# The Druyvesteyn formula: electron energies from a probe curve

A Langmuir probe held below the plasma potential collects the electrons that can climb its retarding sheath. The derivation below turns the curvature of the current–voltage curve into the electron energy distribution. It then applies the formula to a model plasma downstream of a titanium magnetron.

## Conventions

- $e>0$ is the elementary charge and $m$ the electron mass.
- $V=V_p-V_{\rm probe}$ is the retarding voltage, where $V_p$ is the plasma potential. The derivation takes $V>0$.
- $I_e>0$ is the magnitude of the electron current to the probe, with the ion current already removed.
- $A$ is the collecting area.
- $f(v)$ is the velocity distribution. The electron density is $n=\int_0^\infty 4\pi v^2 f(v)\,dv$.
- $U=mv^2/(2e)$ is the kinetic energy expressed in volts.
- $g(U)$ is the energy distribution per volt: $g(U)\,dU$ is the density of electrons with energies between $U$ and $U+dU$.

## Premises

1. At the sheath edge, the potential is $V_p$. The electrons moving toward the probe there have the distribution $f$ of the undisturbed plasma, which is steady, isotropic and the same over the whole collecting area.
2. The probe is convex, so no part of it blocks another part's view of the plasma.
3. The sheath is thin compared with the probe's radii of curvature. Each surface element is therefore treated as a plane, with the electric field along its normal and the sheath-edge area equal to $A$.
4. Electrons cross the sheath without collisions, and magnetic deflection inside it is ignored. The potential falls monotonically from the sheath edge to the probe.
5. The surface absorbs every electron that reaches it and emits none.
6. $g$ is continuous for $U>0$, and $\int_0^\infty \sqrt U\,g(U)\,dU$ is finite.

## Step 1: Which electrons arrive?

Let $\theta$ be the angle between an electron's velocity at the sheath edge and the inward normal of the probe. The field acts along the normal, so the tangential velocity stays constant. Only the normal part of the kinetic energy can pay for the climb:

$$
\tfrac12 m(v\cos\theta)^2\ge eV .
$$

Because the potential is monotonic, an electron that meets this condition is not turned back before the surface. With

$$
v_0=\sqrt{\frac{2eV}{m}},
$$

the condition becomes $\cos\theta\ge v_0/v$. It requires $v\ge v_0$, and it limits the angle to $0\le\theta\le\theta_0$ with $\cos\theta_0=v_0/v$.

## Step 2: Add up the current

Electrons in the velocity element $d^3v$ carry a particle flux $v\cos\theta\, f(v)\,d^3v$ through the sheath edge. In spherical coordinates about the normal, $d^3v=v^2\sin\theta\,dv\,d\theta\,d\varphi$. The integral over $\varphi$ gives $2\pi$, so

$$
I_e=eA\int_{v_0}^{\infty}v^3 f(v)
\left[2\pi\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta\right]dv .
$$

Isotropy makes this flux independent of the direction of the surface normal. The contributions of all surface elements therefore add up to the factor $A$, whatever the convex shape.

The angular integral is

$$
2\pi\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta
=\pi(1-\cos^2\theta_0)
=\pi\left(1-\frac{v_0^2}{v^2}\right).
$$

Hence

$$
I_e=\pi eA\int_{v_0}^{\infty}v^3 f(v)
\left(1-\frac{v_0^2}{v^2}\right)dv .
$$

## Step 3: Change from speed to energy

The same electrons are counted in speed and in energy, so

$$
g(U)\,dU=4\pi v^2f(v)\,dv .
$$

Multiplying by $v/4$ gives $\pi v^3f(v)\,dv=\tfrac14 v\,g(U)\,dU$. Also, $v=\sqrt{2eU/m}$ and $v_0^2/v^2=V/U$. The lower limit $v=v_0$ becomes $U=V$, and the current is

$$
I_e(V)=\frac{eA}{4}\sqrt{\frac{2e}{m}}
\int_V^\infty \sqrt U\left(1-\frac VU\right)g(U)\,dU .
$$

The voltage appears twice: in the lower limit, which sets the least energy, and in the bracket, which describes the shrinking cone of accepted directions.

## Step 4: Differentiate twice

By Leibniz's rule, the first derivative has a boundary term and a term from the integrand. The boundary term vanishes because $1-V/U=0$ at $U=V$. The remaining term is

$$
\frac{dI_e}{dV}=-\frac{eA}{4}\sqrt{\frac{2e}{m}}
\int_V^\infty\frac{g(U)}{\sqrt U}\,dU .
$$

Now $V$ appears only in the lower limit. By the fundamental theorem of calculus, the second derivative is

$$
\frac{d^2I_e}{dV^2}=\frac{eA}{4}\sqrt{\frac{2e}{m}}\,
\frac{g(V)}{\sqrt V}.
$$

The second differentiation has removed the integral and left the distribution at the single energy $U=V$.

## Step 5: Solve for the distribution

Rearranging gives

$$
g(V)=\frac{4}{eA}\sqrt{\frac{mV}{2e}}\,\frac{d^2I_e}{dV^2}.
$$

Since $\sqrt{mV/(2e)}=\dfrac{m}{2e}\sqrt{2eV/m}$, this is the **Druyvesteyn formula**:

$$
\boxed{\,g(V)=\frac{2m}{e^2A}\sqrt{\frac{2eV}{m}}\;
\frac{d^2I_e}{dV^2}\,}
$$

A sweep records current against $V_{\rm probe}$. Since $dV=-dV_{\rm probe}$, the first derivative changes sign between the two variables, but the second derivative does not.

The electron energy probability function is

$$
g_p(V)=\frac{g(V)}{\sqrt V}
=\frac{2\sqrt{2em}}{e^2A}\,\frac{d^2I_e}{dV^2}.
$$

Its prefactor is independent of $V$, so a plot of the second derivative already has the shape of $g_p$. The distribution $g$ needs the additional factor $\sqrt V$.

The density and the mean energy in volts follow from the definition of $g$:

$$
n=\int_0^\infty g(V)\,dV,\qquad
\langle U\rangle=\frac1n\int_0^\infty V g(V)\,dV .
$$

## Step 6: Apply it to a Maxwellian

Let $T$ be the electron temperature in volts, meaning $k_BT_{\rm kelvin}/e$. A Maxwellian of density $n$ has

$$
g(U)=\frac{2n}{\sqrt\pi\,T^{3/2}}\sqrt U\,e^{-U/T}.
$$

Inserted into the current integral of Step 3, it leaves

$$
\int_V^\infty(U-V)e^{-U/T}\,dU=T^2e^{-V/T}.
$$

Collecting the factors gives

$$
I_e(V)=eAn\sqrt{\frac{eT}{2\pi m}}\;e^{-V/T}.
$$

The second derivative is $I_e/T^2$, and the boxed formula returns the starting distribution. A plot of $\ln g_p$ against $V$ is then a straight line of slope $-1/T$. The mean energy is $3T/2$.

## Numerical illustration: downstream of a titanium magnetron

Take a model plasma in the downstream region that meets the premises above. The probe is a flat disc that collects on one face, with an assumed diameter of 2 mm. Its area is $A=$ 3.14 mm².

The electron current is assumed to follow

$$
I_e(V)=I_1e^{-V/T_1}+I_2e^{-V/T_2},
$$

with assumed parameters $I_1=$ 10 mA, $T_1=$ 2 V, $I_2=$ 1 mA and $T_2=$ 6 V. Differentiation gives

$$
\frac{d^2I_e}{dV^2}=\frac{I_1}{T_1^2}e^{-V/T_1}
+\frac{I_2}{T_2^2}e^{-V/T_2}.
$$

At $V=$ 10 V, the second derivative is 0.0221 mA/V², and the speed $\sqrt{2eV/m}$ is 1.88 × 10⁶ m/s. The Druyvesteyn formula then gives $g=$ 9.36 × 10⁸ cm⁻³ V⁻¹. The same calculation at three voltages gives:

| $V$ (V) | $I_e$ (mA) | $d^2I_e/dV^2$ (mA/V²) | $g$ (cm⁻³ V⁻¹) | $g_p$ (cm⁻³ V⁻³ᐟ²) |
|---:|---:|---:|---:|---:|
| 2 | 4.40 | 0.940 | 1.78 × 10¹⁰ | 1.26 × 10¹⁰ |
| 10 | 0.256 | 0.0221 | 9.36 × 10⁸ | 2.96 × 10⁸ |
| 20 | 0.0361 | 0.00110 | 6.62 × 10⁷ | 1.48 × 10⁷ |

Each exponential corresponds to a Maxwellian group. Step 6 gives its density:

$$
n_k=\frac{I_k}{eA}\sqrt{\frac{2\pi m}{eT_k}},\qquad k=1,2 .
$$

The results are $n_1=$ 8.40 × 10¹⁰ cm⁻³ and $n_2=$ 4.85 × 10⁹ cm⁻³. The total density is 8.88 × 10¹⁰ cm⁻³, of which the hotter group supplies 5.46 percent. The mean energy is

$$
\langle U\rangle=\frac{3}{2}\,\frac{n_1T_1+n_2T_2}{n_1+n_2},
$$

which equals 3.33 V, or the same number of electronvolts per electron.

The two groups contribute equally to $g$ where their second-derivative terms are equal:

$$
V_\times=\frac{\ln\!\left[I_1T_2^2/(I_2T_1^2)\right]}
{1/T_1-1/T_2}.
$$

Here $V_\times=$ 13.5 V. Since $T_2>T_1$, the hotter group dominates $g$ above this voltage, although it is the smaller group by density. In this model, the high-voltage part of the sweep therefore reveals the hotter group, while the integral over all energies gives the total density.

How does the hotter group show itself in the probability function? The plot shows $g_p(V)$ and its two contributions on a logarithmic scale, for the disc of diameter 2 mm with $I_1=$ 10 mA, $T_1=$ 2 V, $I_2=$ 1 mA and $T_2=$ 6 V. Each group alone gives a straight line, and their sum bends from the steep line of the colder group to the flatter line of the hotter one around the crossing at $V_\times=$ 13.5 V.

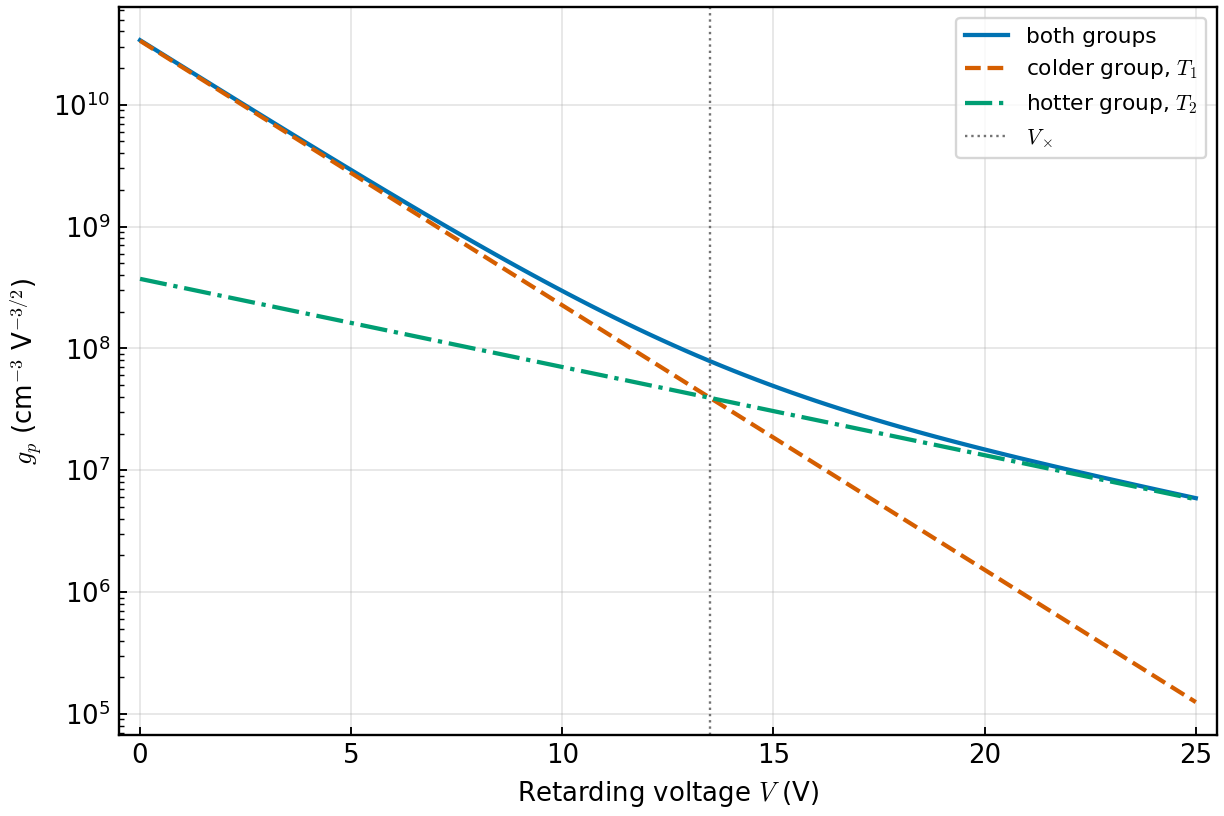

